# Shells and supershells from two orbits in a sphere

Model a gallium cluster of $N_{\rm at}$ atoms as $N=3N_{\rm at}$ independent electrons, three per atom, in a spherical cavity of radius $R$ with an infinitely high wall. All numbers below belong to this model. Its levels bunch into **shells**, and the strength of the bunching rises and falls with size. One such rise and fall is a **supershell**. Two cosines, one for a triangular orbit and one for a square orbit, give both periods in closed form.

At each **Predict**, work out an answer before reading on.

## 1. Levels and classical paths

Write the energy as $E=\hbar^2k^2/2m_e$ and set $x=kR$. The wave function vanishes at the wall, so the levels are the zeros $x_{nl}$ of the spherical Bessel function $j_l$, with $n=0,1,\dots$ counting the radial nodes between centre and wall. Including spin, the level density per unit $x$ is

$$g(x)=\sum_{n,l}2(2l+1)\,\delta(x-x_{nl}).$$

For $x\gg1$ we use WKB quantisation with the Langer value $\lambda=l+\tfrac12$. A classical path with angular momentum $\hbar\lambda$ is a chain of equal chords. Each subtends an angle $2\varphi$ at the centre, where $\cos\varphi=\lambda/x$. The radial action in units of $\hbar$ obeys

$$S=\int_\lambda^x\sqrt{1-\frac{\lambda^2}{y^2}}\,dy=x\sin\varphi-\lambda\varphi=\pi\left(n+\tfrac34\right),$$

with a phase $\pi/4$ from the inner turning point and $\pi/2$ from the wall. Its derivatives are

$$\frac{\partial S}{\partial x}=\sin\varphi,\qquad \frac{\partial S}{\partial\lambda}=-\varphi,\qquad \frac{\partial^2S}{\partial\lambda^2}=\frac1{x\sin\varphi}.$$

> **Predict.** If $n$ falls by one, how much must $l$ rise to leave the energy unchanged to first order?

At fixed $x$ we have $\pi\,dn=-\varphi\,d\lambda$, so $l$ must rise by $\pi/\varphi$. This is 3 when the chords form a triangle and 4 when they form a square. Levels with equal $3n+l$ therefore bunch near the triangle, and levels with equal $4n+l$ bunch near the square.

## 2. From levels to closed orbits

The quantisation rule gives $\delta(x-x_{nl})=(\sin\varphi/\pi)\,\delta(S/\pi-\tfrac34-n)$. Poisson summation over $n$ and $l$ replaces them by two integers $v$ and $w$:

$$g(x)=\sum_{v,w=-\infty}^{\infty}(-1)^w\int_0^x\frac{4\lambda\sin\varphi}{\pi}\,e^{i\Phi}\,d\lambda,\qquad \Phi=2vS-\frac{3\pi v}{2}+2\pi w\lambda .$$

The term $v=w=0$ is the smooth density $4x^2/3\pi$. Filling it up to the Fermi value of $x$ gives

$$N=\frac{4x^3}{9\pi},\qquad x=cN^{1/3},\qquad c=\left(\frac{9\pi}{4}\right)^{1/3},\tag{1}$$

so $c=$ 1.919.

> **Predict.** For the other terms, at what angle $\varphi$ is $\Phi$ stationary, and what path does that angle describe?

The condition $\partial\Phi/\partial\lambda=-2v\varphi+2\pi w=0$ gives $\varphi=\pi w/v$. The path closes after $v$ reflections and $w$ turns around the centre. Its length is $s_{vw}R$, where

$$s_{vw}=2v\sin\varphi,$$

and the stationary phase is $\Phi=s_{vw}x-3\pi v/2$.

For positive $v$ and $w$, the stationary point lies inside the integration range when $v>2w$. There the prefactor is $2x\sin2\varphi/\pi$, and the Gaussian integral supplies $\sqrt{\pi x\sin\varphi/v}\;e^{i\pi/4}$. Adding the complex conjugate term $(-v,-w)$ gives the **Balian–Bloch sum** for the oscillating part of the density:

$$\delta g=\frac{4x^{3/2}}{\sqrt\pi}\sum_{w\ge1}\sum_{v>2w}(-1)^w a_{vw}\cos\left(s_{vw}x-\frac{3\pi v}{2}+\frac\pi4\right),\qquad a_{vw}=\sin2\varphi\,\sqrt{\frac{\sin\varphi}{v}}.\tag{2}$$

Each term is the leading contribution of its orbit for large $x$ at fixed $v$ and $w$. The diameter, $v=2w$, is stationary at the end point $\lambda=0$. Integrating the factor $\lambda$ over a stationary zone of width $\sqrt x$ gives a contribution of order $x$, which we drop against $x^{3/2}$.

> **Predict.** Which two polygons have the largest weights $a_{vw}$? Can you decide without examining infinitely many?

There are four polygons with $v\le5$:

| Orbit | $(v,w)$ | Length $s_{vw}$ | Weight $a_{vw}$ |
|---|---|---|---|
| triangle | (3, 1) | 5.196 | 0.465 |
| square | (4, 1) | 5.657 | 0.420 |
| pentagon | (5, 1) | 5.878 | 0.326 |
| five-pointed star | (5, 2) | 9.511 | 0.256 |

Every remaining polygon has $a_{vw}\le v^{-1/2}\le 6^{-1/2}=$ 0.408, which is below the weight of the square. The triangle and the square are thus the two largest terms of (2).

## 3. The two-mode model

One cosine has a constant amplitude, so two are the fewest that can beat. Our model keeps the triangle and the square. Drop the index $w=1$, so that $s_3=3\sqrt3$ and $s_4=4\sqrt2$, and write $\delta g=4x^{3/2}F/\sqrt\pi$. Absorbing the factor $(-1)^w$ into the phases gives

$$F(x)=a_3\cos\left(s_3x+\frac{3\pi}4\right)+a_4\cos\left(s_4x+\frac{5\pi}4\right).\tag{3}$$

> **Predict.** Which combination of $s_3$ and $s_4$ sets the fast oscillation, and which sets the slow one?

The mean sets the fast oscillation and the difference sets the slow one. Define

$$\bar s=\frac{s_3+s_4}{2},\qquad \Delta s=s_4-s_3,\qquad \beta=\frac{\Delta s\,x}{2}+\frac\pi4 .$$

The two phases in (3) are $\bar sx+\pi\mp\beta$, and the addition theorem gives

$$F=-(a_3+a_4)\cos\beta\,\cos\bar sx-(a_3-a_4)\sin\beta\,\sin\bar sx .\tag{4}$$

The squared envelope is the sum of the squared coefficients of $\cos\bar sx$ and $\sin\bar sx$:

$$A^2=a_3^2+a_4^2+2a_3a_4\cos2\beta=a_3^2+a_4^2-2a_3a_4\sin(\Delta s\,x).\tag{5}$$

> **Predict.** The weights are unequal. Does that move the minima of the envelope?

It changes their depth and leaves their positions fixed. For any positive weights the minima of (5), called **beat nodes**, lie at

$$X_q=\frac{(2q+\tfrac12)\pi}{\Delta s},\qquad q=0,1,2,\dots$$

The envelope swings between $a_3+a_4=$ 0.886 and $a_3-a_4=$ 0.0449. The first three nodes are at $x=$ 3.41, 17.0 and 30.7.

A closed shell corresponds to a low level density at the Fermi energy. We define the model's **shell closings** as the points where $\cos\bar sx=\pm1$, with the sign that makes $F$ negative. The second term of (4) vanishes there, leaving $F=-(a_3+a_4)|\cos\beta|$. Between $X_0$ and $X_1$ the factor $\cos\beta$ is negative, so the closings are

$$\xi_j=\frac{(2j+1)\pi}{\bar s},\qquad j\ \text{an integer}.\tag{6}$$

> **Predict.** What happens to this sequence beyond the node $X_1$?

The factor $\cos\beta$ changes sign, and the closings move to $2j\pi/\bar s$. Their spacing stays the same, but the sequence slips by half a spacing at each node.

## 4. The two periods, in electrons and in atoms

Closings within one supershell are $2\pi/\bar s$ apart in $x$, and nodes are $2\pi/\Delta s$ apart. Because $s_4^2-s_3^2=5$, both denominators can be rationalised. Dividing by $c$, as (1) requires, gives the spacings in $N^{1/3}$:

$$D_{\rm shell}=\frac{2\pi}{c\,\bar s}=\frac{4\pi\,(4\sqrt2-3\sqrt3)}{5c},\qquad D_{\rm beat}=\frac{2\pi}{c\,\Delta s}=\frac{2\pi\,(4\sqrt2+3\sqrt3)}{5c}.\tag{7}$$

Their values are $D_{\rm shell}=$ **0.603** and $D_{\rm beat}=$ **7.11**. One supershell spans $\bar s/\Delta s=$ 11.8 shell spacings. Neither the electron mass nor the electron density enters.

> **Predict.** Count gallium atoms instead of electrons. Do the spacings shrink by a factor of 3?

They shrink by $3^{1/3}$, because $N_{\rm at}^{1/3}=(N/3)^{1/3}$. In $N_{\rm at}^{1/3}$ the shells are spaced by 0.418 and the nodes by 4.93. Their ratio is unchanged.

To place a node at a particular cluster size we include the next term of the smooth count. For a smooth wall on which the wave function vanishes, Weyl's law at large $k$ gives $Vk^3/6\pi^2-\Sigma k^2/16\pi$ states per spin, where $V$ is the volume and $\Sigma$ the wall area. For the sphere, with both spins,

$$N=\frac{4x^3}{9\pi}-\frac{x^2}{2},\qquad N^{1/3}=\frac{x}{c}-\frac{3\pi}{8c}+O(1/x).\tag{8}$$

> **Predict.** Does the surface term change the spacings at large $x$?

It lowers every $N^{1/3}$ by the same limiting amount, 0.614, which cancels in differences. The positions of the nodes do change:

| Node | $X_q$ | $N$ from (1) | $N$ from (8) | Gallium atoms from (8) |
|---|---|---|---|---|
| $q=1$ | 17.05 | 701 | 556 | 185 |
| $q=2$ | 30.69 | 4088 | 3617 | 1206 |

The cube roots of the two electron counts from (8) differ by 7.13, within one percent of $D_{\rm beat}$.

## 5. Comparison with the Bessel levels

The zeros of $j_l$ test the closings (6) without the WKB or stationary-phase approximations. Take seven successive closings inside the first supershell. For each, find the neighbouring zeros and add up the degeneracies $2(2l+1)$ of all levels below it.

> **Predict.** Where should the points $\xi_j$ fall among the levels if two orbits capture the shells?

They should fall in the wide gaps.

| $j$ | $\xi_j$ | Level below | Level above | Electrons $N$ | $N^{1/3}$ |
|---|---|---|---|---|---|
| 6 | 7.53 | 6.99 | 7.73 | 34 | 3.24 |
| 7 | 8.68 | 8.18 | 9.10 | 58 | 3.87 |
| 8 | 9.84 | 9.42 | 10.42 | 92 | 4.51 |
| 9 | 11.00 | 10.90 | 11.66 | 138 | 5.17 |
| 10 | 12.16 | 11.70 | 12.32 | 186 | 5.71 |
| 11 | 13.32 | 12.97 | 13.70 | 254 | 6.33 |
| 12 | 14.47 | 14.21 | 15.03 | 338 | 6.97 |

These are the seven widest gaps between $x=$ 6.99 and 15.03. The narrowest of them has width 0.62, while the widest other gap in that range has width 0.46. The mean step in the last column is 0.621, within four percent of $D_{\rm shell}$.

The count also tests the surface term. At $\xi_{12}$, equation (1) gives 429 electrons and equation (8) gives 324, which is closer to the 338 counted.

## 6. Comparison with the general orbit sum

The polygons in (2) separate by frequency. Those with $w=1$ have $s=2v\sin(\pi/v)<2\pi$. Those with $w\ge2$ have $s>4w\ge8$, because $\sin\varphi>2\varphi/\pi$ for $0<\varphi<\pi/2$, so they add faster oscillations. We therefore compare the model with the single-turn polygons, taken up to $v=40$. Their envelope is

$$B(x)=\left|\sum_{v=3}^{40}a_v\,e^{i(s_vx-3\pi v/2)}\right|,$$

which reduces to $A$ if the sum stops at $v=4$.

> **Predict.** The added weights, from $v=5$ to $40$, total 1.92, which exceeds $a_3+a_4$. Must they wash out the beat?

Their phases decide. From one polygon to the next the phase advances by $(s_{v+1}-s_v)x+\pi/2$, modulo $2\pi$. As $v$ grows the lengths crowd towards $2\pi$, so at fixed $x$ this step tends to a quarter turn and successive terms partly cancel. At $X_1$ the added terms sum to a modulus of 0.22, less than a fifth of their total weight.

| Point of the two-mode model | $x$ | Two orbits, $A$ | Single-turn polygons, $B$ |
|---|---|---|---|
| first maximum | 10.23 | 0.89 | 0.76 |
| node $X_1$ | 17.05 | 0.04 | 0.21 |
| second maximum | 23.87 | 0.89 | 1.18 |
| node $X_2$ | 30.69 | 0.04 | 0.40 |

The beat survives: $B$ is smaller at both nodes than at either maximum. Its own minima lie at $x=$ 17.8 and 29.4, each within two shell spacings of the corresponding model node. The first is displaced upwards and the second downwards, so their separation in $N^{1/3}$, converted with (1), is 6.0, smaller than $D_{\rm beat}$.

The minima of $B$ near $x=$ 17.8 and 29.4 both fall between the marked nodes $X_1$ and $X_2$, where $A$ drops to 0.04. The plot shows the two envelopes against $x=kR$, without the fast shell oscillation that they enclose. The two-orbit envelope $A$ returns to 0.89 in each supershell, while the single-turn envelope $B$ lies below it at the first maximum and above it at the second.

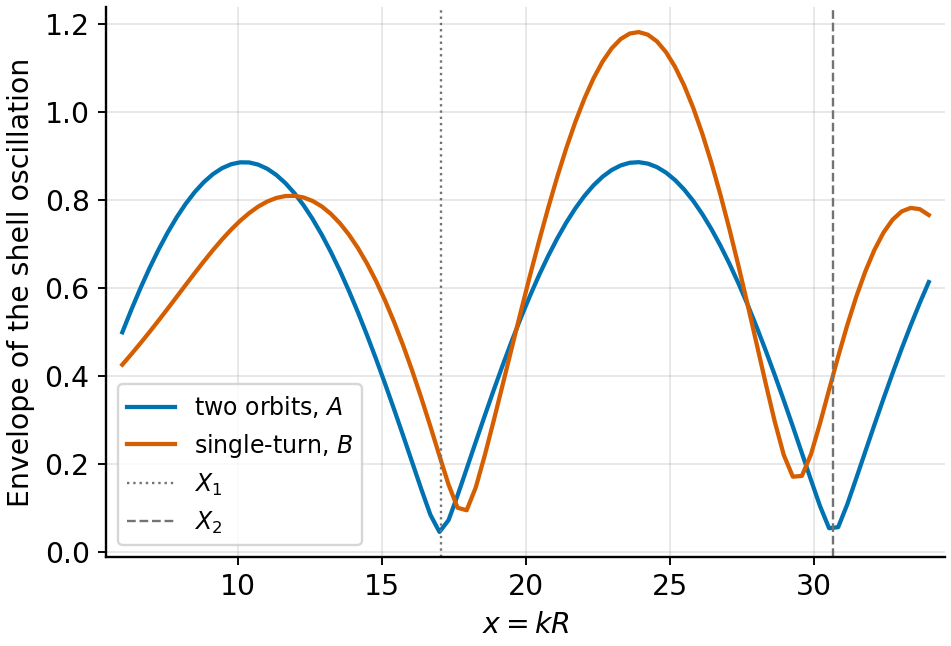

For independent electrons in a hard sphere at large $kR$, the two strongest orbits thus give shells spaced by 0.60 and beat nodes spaced by 7.1 in $N^{1/3}$. The first period comes from the mean of the lengths $3\sqrt3R$ and $4\sqrt2R$, and the second from their difference. Over the two supershells examined, the other single-turn polygons preserve the alternation of strong and weak shells and displace its minima.